# Fermi-surface area and the product $\rho_0\lambda$: a six-face model and the aluminium-type sphere

## 1. Statement and premises

$$\frac{1}{\rho_0\lambda}=\frac{e^2 S}{12\pi^3\hbar}$$

Here $\rho_0$ is the bulk resistivity, $\lambda$ the mean free path and $S$ the total Fermi-surface area in $k$-space. All sheets are summed, and each is counted once. The two spin states sit in the prefactor.

Premises and conventions:

- cubic crystal, spin-degenerate bands, charge of the electron $-e$ with $e>0$;
- weak uniform field $\mathbf E$, steady state, response to first order in $\mathbf E$;
- collisions described by a relaxation time $\tau_{\mathbf k}$, with $\lambda=|\mathbf v_{\mathbf k}|\tau_{\mathbf k}$ the same at every point of the Fermi surface;
- zero-temperature limit, $-\partial f_0/\partial\varepsilon\to\delta(\varepsilon-\varepsilon_F)$.

**Derivation.** The field drives $\hbar\dot{\mathbf k}=-e\mathbf E$. Balance with collisions gives

$$\delta f=-e\tau_{\mathbf k}\,\mathbf v\cdot\mathbf E\left(-\frac{\partial f_0}{\partial\varepsilon}\right).$$

The current is $\mathbf j=-2e\int \mathbf v\,\delta f\,d^3k/(2\pi)^3$. Split the volume element into $d^3k=dS\,d\varepsilon/(\hbar|\mathbf v|)$ and write $\mathbf v=|\mathbf v|\mathbf n$, with $\mathbf n$ a unit normal of the surface:

$$\sigma_{ij}=\frac{e^2\lambda}{4\pi^3\hbar}\int n_i n_j\,dS .$$

The speed has cancelled. Cubic symmetry makes $\sigma_{ij}=\sigma\delta_{ij}$, so $\sigma$ is one third of the trace. Since $\mathbf n\cdot\mathbf n=1$, the trace of the integral is $S$. Hence $\sigma=e^2\lambda S/(12\pi^3\hbar)$, and $\sigma=1/\rho_0$ gives the statement.

## 2. The smallest flat-faced model

Take a Fermi surface made of equivalent flat faces. Under the full cubic point group, a face normal has 6, 8, 12, 24 or 48 equivalent directions. The minimum is six, along $\pm x,\pm y,\pm z$: a cube.

A dispersion with this surface is

$$\varepsilon(\mathbf k)=\hbar v_0\max(|k_x|,|k_y|,|k_z|).$$

The occupied region is a cube of edge $L$. On each face the velocity is $v_0\mathbf n$, and $\tau=\lambda/v_0$ is one constant.

**Six populations.** Let $\delta N_{\mathbf n}$ be the excess electron density at the face with outward normal $\mathbf n$. The density of states in $k$-space, per unit real volume and with spin, is $1/(4\pi^3)$. To first order in the field,

$$\frac{d\,\delta N_{\mathbf n}}{dt}=-\frac{eL^2}{4\pi^3\hbar}\,\mathbf n\cdot\mathbf E-\frac{\delta N_{\mathbf n}}{\tau}.$$

The steady state is

$$\delta N_{\mathbf n}=-\frac{eL^2\tau}{4\pi^3\hbar}\,\mathbf n\cdot\mathbf E .$$

Opposite faces have opposite excesses, so the total density is unchanged. The current is

$$\mathbf j=-e v_0\sum_{\mathbf n}\mathbf n\,\delta N_{\mathbf n}
=\frac{e^2L^2\lambda}{4\pi^3\hbar}\sum_{\mathbf n}\mathbf n(\mathbf n\cdot\mathbf E).$$

For the six normals $\sum_{\mathbf n} n_in_j=2\delta_{ij}$. Therefore

$$\frac{1}{\rho_0\lambda}=\frac{e^2L^2}{2\pi^3\hbar}.$$

**Comparison with the general statement.** The cube has $S=6L^2$. Inserting this in $e^2S/(12\pi^3\hbar)$ gives the same expression.

**Direction of the field.** For $\mathbf E$ along $x$, two faces carry the current and four are idle. For $\mathbf E$ along $[111]$, all six faces contribute, each with weight $(\mathbf n\cdot\hat{\mathbf E})^2=1/3$. Both sums equal 2, so the conductivity is the same.

**Edges.** Shift the whole cube by $\delta<L/2$ along $x$ and integrate the velocity over the occupied region:

$$\frac{1}{v_0}\int v_x\,d^3k=2L^2\delta-2L\delta^2+\frac{4}{3}\delta^3 .$$

The linear term is the contribution of the two faces. The edges enter from second order in $\delta$, outside linear response.

**More sheets.** Add a second cubic sheet with edge $L'$ and speed $v_0'$, but the same $\lambda$. It brings six more populations with $\tau'=\lambda/v_0'$. Their current has the same form with $L^2\to L'^2$, so the sum contains $6L^2+6L'^2=S$. For a sheet that encloses empty states, $\mathbf v$ points inward. The product $n_in_j$ is unchanged by $\mathbf n\to-\mathbf n$, so its area also enters with a plus sign.

## 3. Aluminium-type free-electron sphere

The model metal has an fcc lattice, an assumed cube edge $a=$ 0.4 nm and an assumed 3 free electrons per atom. The numbers below belong to this model.

With $Z$ electrons per atom and four atoms per cube,

$$n=\frac{4Z}{a^3},\qquad k_F=(3\pi^2n)^{1/3}=\frac{(12\pi^2Z)^{1/3}}{a},\qquad S=4\pi k_F^2 .$$

This gives $k_F=$ 17.7 nm⁻¹ and $S=$ 3940 nm⁻². The area formula becomes

$$\frac{1}{\rho_0\lambda}=\frac{e^2k_F^2}{3\pi^2\hbar}.$$

The Drude form $\sigma=ne^2\tau/m$, with $\tau=m\lambda/(\hbar k_F)$ and $n=k_F^3/(3\pi^2)$, gives the same result.

**Two cubes for comparison.** Cube A has the area of the sphere, so $L_A=\sqrt{S/6}$. Cube B has its electron density, so $L_B^3=4\pi^3n$.

| Fermi surface | $S$ (nm⁻²) | $n$ (nm⁻³) | $\rho_0\lambda$ (Ω m²) |
|---|---|---|---|
| sphere | 3940 | 188 | 3.88 × 10⁻¹⁶ |
| cube A | 3940 | 136 | 3.88 × 10⁻¹⁶ |
| cube B | 4890 | 188 | 3.13 × 10⁻¹⁶ |

Cube A reproduces the sphere's $\rho_0\lambda$ at a lower electron density. Cube B has the sphere's density but a smaller $\rho_0\lambda$, by the factor

$$\frac{(\rho_0\lambda)_B}{(\rho_0\lambda)_{\rm sphere}}=\left(\frac{\pi}{6}\right)^{1/3},$$

which is 0.806. Density alone therefore does not fix $\rho_0\lambda$; area does. By the isoperimetric theorem, the sphere has the least area among single closed surfaces that enclose a given occupied volume. Within that class, at fixed $n$, it has the largest $\rho_0\lambda$.

Compared with a sphere of the same electron density, a cube has the smaller $\rho_0\lambda$ throughout the plotted range of $n$. The marked values belong to the model metal with $a=$ 0.4 nm and $Z=$ 3. The horizontal line of equal area meets the cube's curve at the density of cube A, 136 nm⁻³, and the sphere's curve at 188 nm⁻³.

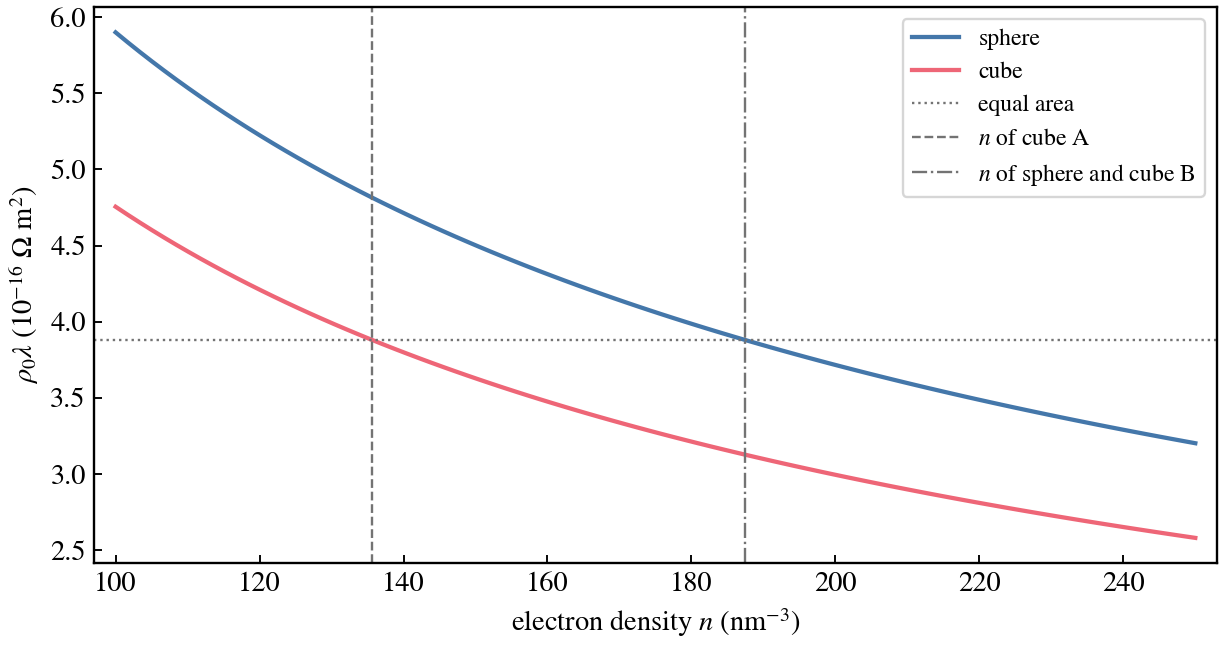

**Six populations in numbers.** For cube A, assume $\lambda=$ 20 nm, $v_0=$ 10⁶ m/s and a field of 1000 V/m along $x$.

- The shift $\delta=eE\tau/\hbar$ is 1.19 × 10⁻⁶ of the edge $L_A$.
- The face at $-x$ gains 1.61 × 10¹⁷ electrons per cm³, and the face at $+x$ loses as many.
- The current density $2ev_0|\delta N|$ is 5.16 × 10⁶ A/cm².
- The ratio $E/j$ gives $\rho_0=$ 1.94 × 10⁻⁸ Ω m.

The sphere with the same $\lambda$ has the same $\rho_0$. The speed $v_0$ changes $\delta N$, but drops out of $j$.

## 4. From the sphere to the sheets

In the extended zone the Fermi surface is one sphere. In the reduced zone its pieces are translated by reciprocal lattice vectors $\mathbf G$ and appear as sheets of several bands. A translation preserves areas and normals. Hence $\int n_in_j\,dS$ and $S$ are the same in both pictures, provided that each piece is counted once and its periodic copies are left out.

**Counting rule.** A point belongs to zone $m+1$ if the segment from the origin to it crosses $m$ Bragg planes. Measure wavevectors in units of $2\pi/a$ and write $\kappa=k_Fa/(2\pi)$, here 1.127.

- The corners of the first zone lie at distance $\sqrt5/2<\kappa$. The sphere encloses the first zone, which therefore has no sheet.
- The eight $\{111\}$ planes lie at distance $\sqrt3/2$ and the six $\{200\}$ planes at distance 1. Both kinds cut the sphere.
- All further planes lie at distance $\sqrt2$ or more, and $\kappa<\sqrt2$. They miss it.

A plane at distance $d$ cuts off a cap of area $2\pi\kappa(\kappa-d)$. The sum of all caps is

$$C=2\pi\kappa\left[8\left(\kappa-\tfrac{\sqrt3}{2}\right)+6(\kappa-1)\right].$$

**At most three planes.** Two $\{200\}$ caps do not overlap, since that needs $\kappa>\sqrt2$. Two $\{111\}$ caps whose indices differ in two or three signs do not overlap either: two signs would need a component above $3/2$, and three signs mean opposite caps. A $\{200\}$ cap and a $\{111\}$ cap with opposite signs along the common axis would need two components with a sum above $5/2$, which exceeds $\sqrt2\,\kappa$.

Three $\{111\}$ index triples cannot differ pairwise in a single sign. A triple overlap thus consists of one $\{200\}$ cap and two $\{111\}$ caps. There are 24 such regions, one at each corner of the first zone, and no fourfold overlap.

**Areas.** Let $s=4\pi\kappa^2$, and let $s_2,s_3,s_4$ be the areas in zones 2 to 4. Each point in zone $m+1$ lies in $m$ caps, so

$$s_2+s_3+s_4=s,\qquad s_2+2s_3+3s_4=C .$$

For the triple overlap at the corner $(1,\tfrac12,0)$, use the coordinate $x$ and the angle $\varphi$ around the $x$ axis. The area element is $\kappa\,dx\,d\varphi$. The conditions $x>1$ and $x+y-|z|>\tfrac32$ give

$$s_4=48\kappa\int_1^{x_e}\left[\arccos\frac{3/2-x}{\sqrt{2(\kappa^2-x^2)}}-\frac{\pi}{4}\right]dx,\qquad x_e=\frac{3+\sqrt{8\kappa^2-9}}{4}.$$

The two sums then yield $s_3=C-s-2s_4$ and $s_2=2s-C+s_4$.

| Zone | Share of $S$ |
|---|---|
| 1 | 0 |
| 2 | 0.736 |
| 3 | 0.263 |
| 4 | 0.00138 |

Inserting the second-zone sheet alone in the area formula would multiply $\rho_0\lambda$ by $s/s_2=$ 1.36. The sum over all sheets restores the sphere's value, 3.88 × 10⁻¹⁶ Ω m².